\section{Moment rules of the dynamic structure factor}

\subsection{Premises and conventions}

A monatomic crystal consists of $N$ atoms of equal mass $M$. Atom $j$ belongs to the lattice site $\mathbf R_j$ and is treated as distinguishable from the others. Its position is $\mathbf r_j=\mathbf R_j+\mathbf u_j$, and its momentum $\mathbf p_j$ is conjugate to the displacement $\mathbf u_j$. The Hamiltonian is
\begin{equation}
H=\sum_{j=1}^{N}\frac{\mathbf p_j^2}{2M}+V(\mathbf u_1,\ldots,\mathbf u_N).
\label{eq:H}
\end{equation}
The following premises are used.

(i) $V$ is a real, twice differentiable function of the displacements, bounded below, and contains no momenta. The forces are therefore independent of velocity.

(ii) All sites are equivalent by lattice translation, with periodic boundary conditions in the site labels, and each site has a cubic point group. $V$ is unchanged by these symmetry operations.

(iii) $V$ includes a weak harmonic tether of each atom to its site, equal for all atoms and all directions. It makes the spectrum of $H$ discrete. Its strength is sent to zero after the limit $N\to\infty$.

(iv) The crystal is in thermal equilibrium at temperature $T$, and the expectation values written below are finite.

Let $H|a\rangle=E_a|a\rangle$, with weights $P_a=e^{-E_a/k_BT}/\sum_b e^{-E_b/k_BT}$. Thermal averages are $\langle X\rangle=\sum_aP_a\langle a|X|a\rangle$. Because $H$ is real in the position representation, its eigenfunctions can be chosen real, and this choice is made throughout.

The probe transfers the momentum $\hbar\mathbf Q$ and the energy $E$ to the crystal, so $E>0$ means that the crystal gains energy. The incoherent dynamic structure factor per atom, per unit energy, is
\begin{equation}
S_{\mathrm{inc}}(\mathbf Q,E)=\frac1N\sum_{j}\sum_{a,b}P_a
\left|\langle b|e^{i\mathbf Q\cdot\mathbf r_j}|a\rangle\right|^2
\delta(E-E_b+E_a).
\label{eq:Sinc}
\end{equation}
With $\rho_{\mathbf Q}=\sum_j e^{i\mathbf Q\cdot\mathbf r_j}$, the coherent one is
\begin{equation}
S_{\mathrm{coh}}(\mathbf Q,E)=\frac1N\sum_{a,b}P_a
\left|\langle b|\rho_{\mathbf Q}|a\rangle\right|^2\delta(E-E_b+E_a).
\label{eq:Scoh}
\end{equation}
Both include elastic scattering. The recoil energy is
\begin{equation}
E_R=\frac{\hbar^2Q^2}{2M},
\label{eq:ER}
\end{equation}
and the moments of $S_{\mathrm{inc}}$ about $E_R$ are
\begin{equation}
\mu_n=\int_{-\infty}^{\infty}(E-E_R)^n\,S_{\mathrm{inc}}(\mathbf Q,E)\,dE .
\label{eq:mudef}
\end{equation}

\subsection{Moments as equilibrium averages}

By premise (ii) every atom contributes equally to Eq.~(\ref{eq:Sinc}), so one atom $j$ suffices. Let $A=e^{i\mathbf Q\cdot\mathbf r_j}$, which is unitary. Integrating over the delta function and using $\sum_b f(E_b)|b\rangle\langle b|=f(H)$ gives
\begin{equation}
\mu_n=\sum_aP_a\langle a|A^\dagger(H-E_a-E_R)^nA|a\rangle .
\label{eq:mu1}
\end{equation}
Since $A^\dagger A=AA^\dagger=1$, the operator $A^\dagger X^nA$ equals $(A^\dagger XA)^n$. It remains to transform $H$. The momentum operator $-i\hbar\nabla_j$ acting on $A\psi$ gives $A(\mathbf p_j+\hbar\mathbf Q)\psi$, hence
\begin{equation}
A^\dagger\mathbf p_jA=\mathbf p_j+\hbar\mathbf Q .
\end{equation}
The potential and the momenta of the other atoms commute with $A$. Expanding the square of the shifted momentum yields
\begin{equation}
A^\dagger HA=H+E_R+B,\qquad B=\frac{\hbar\,\mathbf Q\cdot\mathbf p_j}{M}.
\label{eq:shift}
\end{equation}
The recoil energy cancels in Eq.~(\ref{eq:mu1}), which becomes
\begin{equation}
\mu_n=\sum_aP_a\langle a|(K_a+B)^n|a\rangle,\qquad K_a=H-E_a .
\label{eq:master}
\end{equation}
Two facts simplify this expression. First, $K_a|a\rangle=0$ and $\langle a|K_a=0$, so any product that begins or ends with $K_a$ has zero expectation value. Second, $B$ is $-i$ times a real differential operator. For odd $m$ the number $\langle a|B^m|a\rangle$, formed with a real eigenfunction, is therefore imaginary. It is also real, because $B^m$ is Hermitian. Hence
\begin{equation}
\langle a|B^m|a\rangle=0\qquad(m\ \mathrm{odd}).
\label{eq:odd}
\end{equation}

\subsection{The incoherent moments}

\paragraph{Zeroth and first moments.}
For $n=0$, Eq.~(\ref{eq:master}) gives $\mu_0=1$. For $n=1$ it gives $\mu_1=\langle B\rangle=0$ by Eq.~(\ref{eq:odd}). Since $\mu_1$ is the first moment minus $E_R\mu_0$,
\begin{equation}
\int S_{\mathrm{inc}}\,dE=1,\qquad \int E\,S_{\mathrm{inc}}\,dE=E_R .
\label{eq:m01}
\end{equation}
The mean of the distribution is thus $E_R$, and $\mu_2$ and $\mu_3$ are its central moments.

\paragraph{Second central moment.}
Of the four products in $(K_a+B)^2$, three begin or end with $K_a$. The remaining one gives
\begin{equation}
\mu_2=\langle B^2\rangle=\frac{\hbar^2}{M^2}\left\langle(\mathbf Q\cdot\mathbf p_j)^2\right\rangle .
\label{eq:m2a}
\end{equation}
The tensor $\langle p_{j\alpha}p_{j\beta}\rangle$ is invariant under the cubic point group of the site, so it equals $\delta_{\alpha\beta}\langle\mathbf p_j^2\rangle/3$. With the mean kinetic energy per atom $\langle\mathrm{KE}\rangle=\langle\mathbf p_j^2\rangle/2M$,
\begin{equation}
\mu_2=\frac{\hbar^2Q^2}{3M^2}\langle\mathbf p_j^2\rangle
=\frac43\,E_R\,\langle\mathrm{KE}\rangle .
\label{eq:m2}
\end{equation}

\paragraph{Third central moment.}
In $(K_a+B)^3$ the products that neither begin nor end with $K_a$ are $BK_aB$ and $B^3$. The second vanishes by Eq.~(\ref{eq:odd}). To evaluate the first, expand the double commutator,
\begin{equation}
[B,[H,B]]=2BHB-B^2H-HB^2 .
\end{equation}
Its expectation value in $|a\rangle$ is $2\langle a|B(H-E_a)B|a\rangle$. Therefore
\begin{equation}
\mu_3=\frac12\left\langle[B,[H,B]]\right\rangle .
\label{eq:m3a}
\end{equation}
The kinetic energy commutes with $B$. From $[V,\mathbf p_j]=i\hbar\nabla_jV$ the inner commutator is
\begin{equation}
[H,B]=\frac{i\hbar^2}{M}\,\mathbf Q\cdot\nabla_jV .
\end{equation}
For a function $f$ of the displacements, $[\mathbf Q\cdot\mathbf p_j,f]=-i\hbar\,\mathbf Q\cdot\nabla_jf$. The outer commutator then follows, and
\begin{equation}
\mu_3=\frac{\hbar^4}{2M^2}\left\langle(\mathbf Q\cdot\nabla_j)^2V\right\rangle .
\label{eq:m3b}
\end{equation}
The averaged tensor of second derivatives is isotropic by the same symmetry argument as before, so
\begin{equation}
\mu_3=\frac{\hbar^4Q^2}{6M^2}\langle\nabla_j^2V\rangle
=E_R\,\frac{\hbar^2\langle\nabla_j^2V\rangle}{3M}.
\label{eq:m3c}
\end{equation}
Up to this point $V$ may be anharmonic.

\subsection{Harmonic crystal}

Now let $V$ be quadratic,
\begin{equation}
V=V_0+\frac12\sum_{j\alpha,k\beta}\Phi_{j\alpha,k\beta}\,u_{j\alpha}u_{k\beta}.
\end{equation}
The squared frequencies $\omega_s^2$ of the $3N$ normal modes are the eigenvalues of the matrix $\Phi/M$. Their sum is its trace. Since all sites are equivalent and $\nabla_j^2V=\sum_\alpha\Phi_{j\alpha,j\alpha}$, the mean over modes, written $\langle\cdots\rangle_\omega$, is
\begin{equation}
\langle\omega^2\rangle_\omega=\frac1{3N}\sum_s\omega_s^2
=\frac{1}{3NM}\sum_{j\alpha}\Phi_{j\alpha,j\alpha}
=\frac{\nabla_j^2V}{3M}.
\label{eq:w2}
\end{equation}
Equation~(\ref{eq:m3c}) becomes
\begin{equation}
\mu_3=E_R\,\hbar^2\langle\omega^2\rangle_\omega .
\label{eq:m3}
\end{equation}
This moment does not depend on temperature when the frequencies do not.

The kinetic energy follows from the mode energies. Mode $s$ has mean energy $\hbar\omega_s(\nu_s+\frac12)$, where $\nu_s=1/(e^{\hbar\omega_s/k_BT}-1)$, and half of it is kinetic by the virial theorem. With $\nu_s+\frac12=\frac12\coth(\hbar\omega_s/2k_BT)$ and three modes per atom,
\begin{equation}
\langle\mathrm{KE}\rangle=\frac34\left\langle\hbar\omega\coth\frac{\hbar\omega}{2k_BT}\right\rangle_\omega .
\label{eq:KE}
\end{equation}
For $x>0$ one has $\tanh x<x$ and so $x\coth x>1$. Setting $x=\hbar\omega/2k_BT$ shows that $\langle\mathrm{KE}\rangle>\frac32k_BT$, and hence $\mu_2>2E_Rk_BT$.

\subsection{Second derivation for the harmonic crystal}

The harmonic moments also follow from the time correlation function
\begin{equation}
F(t)=\left\langle e^{-i\mathbf Q\cdot\mathbf r_j(0)}e^{i\mathbf Q\cdot\mathbf r_j(t)}\right\rangle
=\int S_{\mathrm{inc}}(\mathbf Q,E)\,e^{iEt/\hbar}\,dE ,
\label{eq:F}
\end{equation}
where $X(t)=e^{iHt/\hbar}Xe^{-iHt/\hbar}$. Inserting eigenstates in the average reproduces Eq.~(\ref{eq:Sinc}). Operators $X$ and $Y$ linear in the displacements and momenta of a harmonic system obey Bloch's identity $\langle e^Xe^Y\rangle=\exp\langle XY+\frac12X^2+\frac12Y^2\rangle$ in equilibrium. Therefore
\begin{equation}
\ln F(t)=\left\langle(\mathbf Q\cdot\mathbf u_j(0))(\mathbf Q\cdot\mathbf u_j(t))\right\rangle
-\left\langle(\mathbf Q\cdot\mathbf u_j)^2\right\rangle .
\end{equation}
With real orthonormal eigenvectors $e^{s}_{j\alpha}$ of $\Phi/M$, the displacements are
\begin{equation}
u_{j\alpha}(t)=\sum_s\sqrt{\frac{\hbar}{2M\omega_s}}\;e^{s}_{j\alpha}
\left(a_se^{-i\omega_st}+a_s^\dagger e^{i\omega_st}\right).
\end{equation}
The averages $\langle a_sa_s^\dagger\rangle=\nu_s+1$ and $\langle a_s^\dagger a_s\rangle=\nu_s$ are inserted. Cubic symmetry and site equivalence replace the component along $\mathbf Q$ by the mean over all $3N$ components, for which $\sum_{j\alpha}(e^s_{j\alpha})^2=1$. The result is
\begin{equation}
\ln F(t)=\frac{E_R}{\hbar}\left\langle\frac{(\nu+1)(e^{i\omega t}-1)+\nu(e^{-i\omega t}-1)}{\omega}\right\rangle_\omega .
\label{eq:lnF}
\end{equation}
The cumulants of the energy distribution are $\kappa_n=(-i\hbar)^n\,d^n\ln F/dt^n$ at $t=0$, that is,
\begin{equation}
\kappa_n=E_R\left\langle(\hbar\omega)^{n-1}\left[\nu+1+(-1)^n\nu\right]\right\rangle_\omega .
\label{eq:kappa}
\end{equation}
The first cumulant is the mean, and the second and third equal the central moments of the same order. For $n=1$ the bracket is 1 and $\kappa_1=E_R$. For $n=2$ it is $2\nu+1=\coth(\hbar\omega/2k_BT)$, which reproduces Eq.~(\ref{eq:m2}) with Eq.~(\ref{eq:KE}). For $n=3$ it is again 1, which reproduces Eq.~(\ref{eq:m3}).

\subsection{Coherent scattering: the f-sum rule}

The potential is again any $V$ that satisfies the premises. Write $\rho$ for $\rho_{\mathbf Q}$ and $\rho_{ba}=\langle b|\rho|a\rangle$. The first moment of Eq.~(\ref{eq:Scoh}) is
\begin{equation}
\int E\,S_{\mathrm{coh}}\,dE=\frac1N\sum_{a,b}P_a(E_b-E_a)|\rho_{ba}|^2 .
\label{eq:c1}
\end{equation}
Inserting eigenstates in a double commutator gives
\begin{equation}
\left\langle[\rho^\dagger,[H,\rho]]\right\rangle
=\sum_{a,b}P_a(E_b-E_a)\left(|\rho_{ba}|^2+|\rho_{ab}|^2\right).
\label{eq:c2}
\end{equation}
The operator $\rho$ multiplies by a function of position, and the eigenfunctions are real, so $\rho_{ab}=\rho_{ba}$. The right side of Eq.~(\ref{eq:c2}) is therefore $2N$ times the first moment.

The commutator itself is found directly. Multiplying Eq.~(\ref{eq:shift}) by $A$ from the left and subtracting $AH$ gives $[H,A]$ for each atom, and the sum is
\begin{equation}
[H,\rho]=\sum_je^{i\mathbf Q\cdot\mathbf r_j}\left(E_R+\frac{\hbar\mathbf Q\cdot\mathbf p_j}{M}\right).
\end{equation}
In the outer commutator all functions of position commute. The momentum terms contribute through $[\rho^\dagger,\mathbf p_j]=i\hbar\nabla_j\rho^\dagger=\hbar\mathbf Q\,e^{-i\mathbf Q\cdot\mathbf r_j}$. The two phase factors of atom $j$ cancel, and
\begin{equation}
[\rho^\dagger,[H,\rho]]=\sum_j\frac{\hbar^2Q^2}{M}=2NE_R .
\label{eq:c3}
\end{equation}
Division by $2N$ gives the f-sum rule,
\begin{equation}
\int E\,S_{\mathrm{coh}}(\mathbf Q,E)\,dE=E_R .
\label{eq:fsum}
\end{equation}
Correlations between different atoms thus leave the first moment unchanged. Elastic scattering lies at $E=0$ and does not contribute to it.

\subsection{Debye model of copper}

The Debye model replaces the mode average by an integral with the normalized density $g(\omega)=3\omega^2/\omega_D^3$ for $0<\omega<\omega_D$, where $\hbar\omega_D=k_B\Theta$. Then
\begin{equation}
\langle\omega^2\rangle_\omega=\int_0^{\omega_D}\frac{3\omega^4}{\omega_D^3}\,d\omega=\frac35\,\omega_D^2 .
\end{equation}
With $u=\omega/\omega_D$, Eq.~(\ref{eq:KE}) becomes
\begin{equation}
\langle\mathrm{KE}\rangle=\frac94\,k_B\Theta\,J,\qquad
J=\int_0^1u^3\coth\frac{\Theta u}{2T}\,du .
\label{eq:J}
\end{equation}
The central moments are consequently
\begin{equation}
\mu_2=3E_Rk_B\Theta J,\qquad \mu_3=\frac35\,E_R(k_B\Theta)^2 .
\label{eq:debye}
\end{equation}
The standard deviation is $\sigma=\sqrt{\mu_2}$, and the skewness is
\begin{equation}
\gamma=\frac{\mu_3}{\sigma^3}=\frac{1}{5\sqrt3}\,\sqrt{\frac{k_B\Theta}{E_R}}\;J^{-3/2}.
\label{eq:skew}
\end{equation}
At fixed temperature $\sigma$ is proportional to $Q$ and $\gamma$ to $1/Q$.

For the illustration, every atom has the mass 63.546 amu. The model takes $\Theta=$ 343 K, a compiled value for copper listed by Wikipedia without a stated temperature, and keeps it fixed. The conditions are $T=$ 300 K and $Q=$ 10 \AA$^{-1}$. The Debye energy $k_B\Theta$ is 29.6 meV and the integral $J$ is 0.621. Equations~(\ref{eq:ER}), (\ref{eq:J}), (\ref{eq:debye}) and (\ref{eq:skew}) then give:

\begin{center}
\begin{tabular}{ll}
Recoil energy $E_R$ & 3.29 meV\\
Mean kinetic energy per atom $\langle\mathrm{KE}\rangle$ & 41.3 meV\\
Classical kinetic energy $\frac32k_BT$ & 38.8 meV\\
Second central moment $\mu_2$ & 181 meV$^2$\\
Standard deviation $\sigma$ & 13.5 meV\\
Third central moment $\mu_3$ & 1720 meV$^3$\\
Skewness $\gamma$ & 0.708
\end{tabular}
\end{center}

The incoherent spectrum of the model is centred at $E_R$ with a standard deviation larger than $E_R$, and its positive skewness reflects the positive $\mu_3$. The coherent spectrum at the same $Q$ has the same first moment, 3.29 meV.

Temperature $T$ is varied in the plot of the mean kinetic energy per atom, which compares the Debye model at fixed $\Theta=$ 343 K with the classical value $\frac32k_BT$. The Debye curve lies above the classical line throughout, approaches it on heating and levels off at a finite value on cooling. By Eq.~(\ref{eq:m2}), $\mu_2$ at fixed $Q$ has the same temperature dependence.

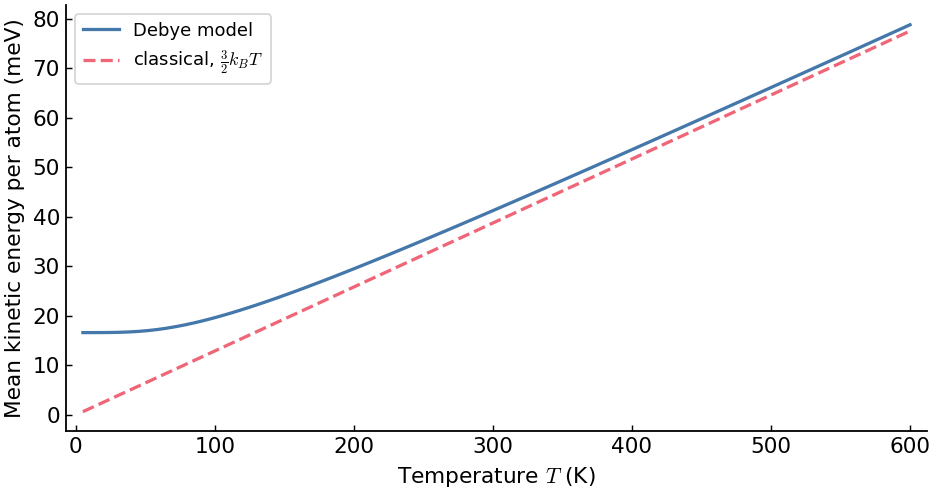

